Appendix: Valence-band splitting as a measure of CuPt order

A.1 Definitions and result

Consider GaAs₁₋ₓSbₓ with x = 1/2 in which successive anion planes along one ⟨111⟩ direction alternate in composition. The antimony fraction is (1 + S)/2 on the planes of one kind and (1 − S)/2 on those of the other, and the sites of each plane are occupied independently with these probabilities. The order parameter S runs from 0 for the random alloy to 1 for complete CuPt order. The z axis is taken along the ordering direction.

The valence-band maximum at the zone centre is described by three p-like orbitals x, y, z and two spin states, six states in all. Energies are electron energies, so the highest level is the band edge. Two parameters act on these states.

• D > 0 is the spin-orbit splitting: without ordering, a fourfold level lies above a twofold level by D.

• C is the ordering crystal-field splitting: without spin-orbit coupling, the x and y orbitals lie above the z orbital by C. The case C > 0 is treated.

Let L be the orbital angular momentum of the p orbitals in units of ħ, with L² = 2, let σ be the vector of Pauli matrices, and let P be the projector on the z orbital with either spin. The quasi-cubic model is the Hamiltonian

H = (D/3) L·σ + C (1/3 − P).   (A1)

The spin-orbit term has one constant for all directions, as in the cubic crystal. The ordering enters through the second term, whose trace is zero.

The result to be derived is the separation δ of the two upper valence levels,

δ = (D + C)/2 − (1/2) √[(D + C)² − (8/3) D C],   (A2)

together with its limit for large spin-orbit splitting,

δ → 2C/3 for 0 < C ≪ D.   (A3)

The link to S follows from symmetry. A translation that carries each anion plane onto the next one carries the gallium sublattice onto itself and exchanges the two kinds of anion plane. It therefore turns S into −S. A translation leaves the configuration-averaged energy levels unchanged, so C(S) = C(−S). At S = 0 all anion sites are statistically alike, the averaged crystal is cubic, and x, y and z are degenerate, so C(0) = 0. If C is an analytic function of S with a nonzero second-order coefficient κ, then

C = κS² + O(S⁴).   (A4)

The case κ > 0 corresponds to C > 0 at small S. Equations (A3) and (A4) together give δ → (2κ/3) S² as S → 0 at fixed D.

A.2 First derivation: diagonalisation in an angular-momentum basis

Let |m, s⟩ denote a state with orbital projection m = 1, 0, −1 on the z axis and spin s = ↑ or ↓. The z orbital is the state m = 0. Both terms of (A1) are unchanged by rotations about z, so the total projection, m plus the spin projection ±1/2, is conserved. The six states separate into sets with projections 3/2, 1/2, −1/2 and −3/2.

Step 1. The spin-orbit operator is written with ladder operators as

L·σ = L_z σ_z + L₊ s₋ + L₋ s₊,

where s₊ and s₋ raise and lower the spin with unit matrix element, and L₊|0⟩ = √2 |1⟩.

Step 2. The state |1,↑⟩ is the only one with projection 3/2, so it is an eigenstate. For it L·σ equals 1 and P equals 0. Its energy is

E₁ = (D + C)/3.   (A5)

Step 3. The states with projection 1/2 are |1,↓⟩ and |0,↑⟩. The diagonal elements of L·σ are −1 and 0, and the off-diagonal element is √2. The crystal-field term contributes C/3 to the first state and −2C/3 to the second. The Hamiltonian in this pair is

first row: (C − D)/3, √2 D/3
second row: √2 D/3, −2C/3.

Step 4. The trace of this matrix is −(D + C)/3. Its determinant is

−2C(C − D)/9 − 2D²/9 = −(2/9)(D² − DC + C²).

The characteristic equation is therefore

E² + (D + C)E/3 − (2/9)(D² − DC + C²) = 0.   (A6)

Step 5. The discriminant of (A6) is

(D + C)²/9 + (8/9)(D² − DC + C²) = D² − (2/3)DC + C² = (D + C)² − (8/3)DC.

Call its positive square root R. The discriminant also equals (D − C)² + (4/3)DC, which is positive, so R is real. The two energies are

E₂ = −(D + C)/6 + R/2,   E₃ = −(D + C)/6 − R/2.   (A7)

Step 6. Time reversal maps the states with projections 3/2 and 1/2 onto those with −3/2 and −1/2 at the same energies. The spectrum thus consists of three doublets, E₁, E₂ and E₃.

Step 7. Since DC > 0, R is smaller than D + C. Hence

E₁ − E₂ = (D + C)/2 − R/2 > 0,

and E₂ > E₃ by (A7). The two upper levels are E₁ and E₂, and their separation is (A2).

Step 8. For the limit, multiply and divide (A2) by D + C + R. Because (D + C)² − R² = (8/3)DC,

δ = (4/3) D C / (D + C + R).   (A8)

When C/D → 0, R/D → 1, and the denominator divided by D tends to 2. Therefore δ/C → 2/3, which is (A3). Inserting (A4) gives δ/S² → 2κ/3 as S → 0.

A.3 Second derivation: the crystal field as a projector perturbation

This derivation uses neither the matrix of H nor a choice of basis within the spin-orbit levels. It starts from the spin-orbit levels and asks how lowering one orbital displaces them.

Step 1. Write A = L·σ. The product rule for Pauli matrices and L × L = iL give

A² = L² − A = 2 − A.   (A9)

The eigenvalues of A thus satisfy a² + a − 2 = 0, so a is 1 or −2. The trace of A over six states vanishes because the Pauli matrices are traceless. The multiplicities are then 4 for a = 1 and 2 for a = −2. The projectors on the two levels are

Q₄ = (2 + A)/3,   Q₂ = (1 − A)/3.   (A10)

Step 2. Separate the Hamiltonian as H = H₀ − CP, with H₀ = (D/3)A + C/3. The levels of H₀ are (D + C)/3, fourfold, and (D + C)/3 − D, twofold.

Step 3. The range of P has dimension 2, so Pψ = 0 imposes two linear conditions on the fourfold level of H₀. At least two independent states of that level satisfy them. The perturbation −CP does not act on these states, so they remain eigenstates of H at E₁ = (D + C)/3.

Step 4. The weight of the z orbital in each spin-orbit level follows from (A10). The z orbital is real, while the components of L are imaginary and antisymmetric in the basis x, y, z, so the expectation value of L in this orbital vanishes. Hence PAP = 0 and

PQ₄P = (2/3)P,   PQ₂P = (1/3)P.   (A11)

Two thirds of the z orbital belong to the upper spin-orbit level, for either spin and without mixing of the spins.

Step 5. Look for the other eigenstates at E = E₁ − δ, with δ different from 0 and D. The equation Hψ = Eψ becomes (E − H₀)ψ = −CPψ. On the fourfold level E − H₀ equals −δ, and on the twofold level it equals D − δ. Inversion gives

ψ = −C [ −Q₄/δ + Q₂/(D − δ) ] Pψ.   (A12)

Applying P from the left and using (A11),

Pψ = [ 2C/(3δ) − C/(3(D − δ)) ] Pψ.

If Pψ were zero, (A12) would make ψ zero. The bracket must therefore equal 1:

2C/(3δ) − C/(3(D − δ)) = 1.   (A13)

Step 6. Multiplication of (A13) by δ(D − δ) gives 2CD/3 − Cδ = Dδ − δ², that is

δ² − (D + C)δ + (2/3)DC = 0.   (A14)

The left side equals 2DC/3 > 0 at δ = 0 and −DC/3 < 0 at δ = D. One root lies between 0 and D and the other above D, so neither coincides with an excluded value.

Step 7. For each root, any vector in the two-dimensional range of P can be inserted for Pψ in (A12). Each root thus supplies two independent eigenstates. With the two states of Step 3 this makes six, and the spectrum is complete. The level nearest below E₁ belongs to the smaller root of (A14), which is (A2).

Step 8. The limit follows from (A13) without expanding a square root. Rearranged, the equation reads

δ = (2C/3) / [1 + C/(3(D − δ))].   (A15)

Since 0 < δ < D, the denominator exceeds 1 and δ < 2C/3. For C < D this implies D − δ > D/3, so the denominator is smaller than 1 + C/D. Hence

(2C/3)/(1 + C/D) < δ < 2C/3 for 0 < C < D.   (A16)

Both bounds approach 2C/3 when C/D → 0, which proves (A3). The factor 2/3 is the weight found in (A11): the upper level is displaced by the share of the z orbital that it contains. With (A4), the bounds divided by S² both tend to 2κ/3 as S → 0.

The full separation (A2) is compared with the two bounds of (A16) in the figure, as a function of C/D with all energies in units of D. The three curves merge at small C/D, and the full result then bends away below the line 2C/3 while staying above the lower bound. At C = D it has reached 0.423 D, against 0.667 D on the line.

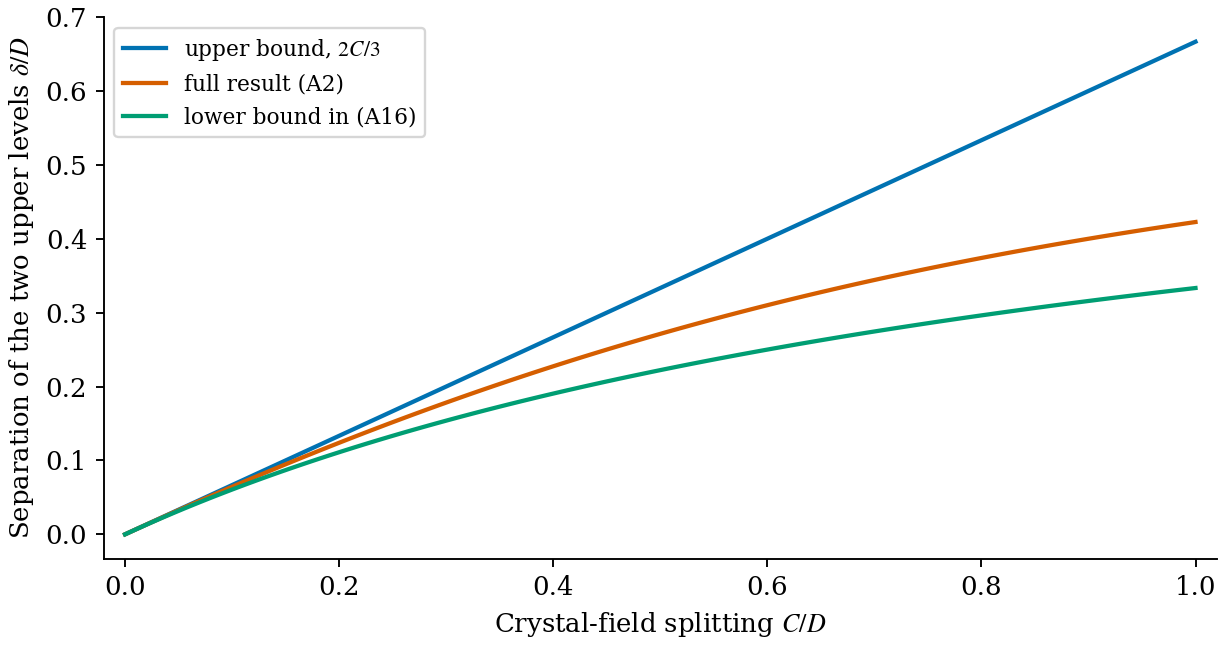

A.4 What each route assumes

Both routes start from (A1) and therefore share these premises:

• The six p-like states at the zone centre form a closed set. Other bands enter through the values of C and D.

• The spin-orbit coupling has a single constant D.

• The ordering field has axial symmetry about z. No strain or other field adds a further splitting.

• D and C are positive.

• The step from C to S uses (A4), hence independent site occupation, analyticity in S and κ > 0. The limit in S is taken at fixed D.

The first route uses, in addition, conservation of the total angular-momentum projection, the explicit matrix elements of L₊ and L₋, and time reversal to obtain the levels of negative projection. It requires the solution of a two-by-two matrix.

The second route uses the algebraic identity (A9), the vanishing expectation value of L in a real orbital, and the projector form of the crystal field. It needs C and D to be nonzero so that the roots avoid the poles of (A13). It obtains the degeneracy of each level by counting states and does not invoke time reversal.

Because the Hamiltonian is common to both, their agreement confirms the algebra leading from (A1) to (A2). It does not test the premises in the list.

A.5 From the splitting to the order parameter

Equation (A14) is linear in C at given δ and D. Solving it gives

C = 3δ(D − δ)/(2D − 3δ).   (A17)

The denominator is positive: (A14) is symmetric under exchange of D and C, and its left side at δ = 2D/3 equals −2D²/9, so the smaller root lies below 2D/3. If the relation C = κS² is adopted over the whole range of S, the order parameter is

S = √{ 3δ(D − δ) / [κ(2D − 3δ)] }.   (A18)

For δ ≪ D this becomes S = √[3δ/(2κ)]. At finite δ the latter form gives a smaller S, because (A17) can be written as C = (3δ/2)(D − δ)/(D − 3δ/2), in which the last quotient exceeds 1.

The separation δ′ of the highest and lowest doublets is the other root of (A14). The sum and product of the roots are

δ + δ′ = D + C,   δδ′ = (2/3)DC.   (A19)

A measurement of both separations thus determines D and C as the two solutions t of t² − (δ + δ′)t + (3/2)δδ′ = 0. The larger solution is D when D > C.

As an illustration, take a model of ordered GaAsSb with an assumed spin-orbit splitting D = 0.6 eV and an assumed ordering coefficient κ = 0.12 eV, with C = κS² for all S. Equation (A2) then gives the following values.

S = 0.25: C = 7.50 meV, δ = 4.98 meV, 2C/3 = 5 meV
S = 0.5: C = 30 meV, δ = 19.7 meV, 2C/3 = 20 meV
S = 0.75: C = 67.5 meV, δ = 43.3 meV, 2C/3 = 45 meV
S = 1: C = 120 meV, δ = 74.3 meV, 2C/3 = 80 meV

At complete order the splitting of the model lies 7.1 percent below 2C/3. The departure from a straight line in S² comes from the second term of (A13), which represents the lower spin-orbit level.

Conversely, let a splitting δ = 30 meV be given for the same model. Equation (A17) yields C = 46.2 meV, and (A18) yields S = 0.621. The limiting form S = √[3δ/(2κ)] yields 0.612. Both values of S rest on the assumed κ; the first rests on the assumed D as well.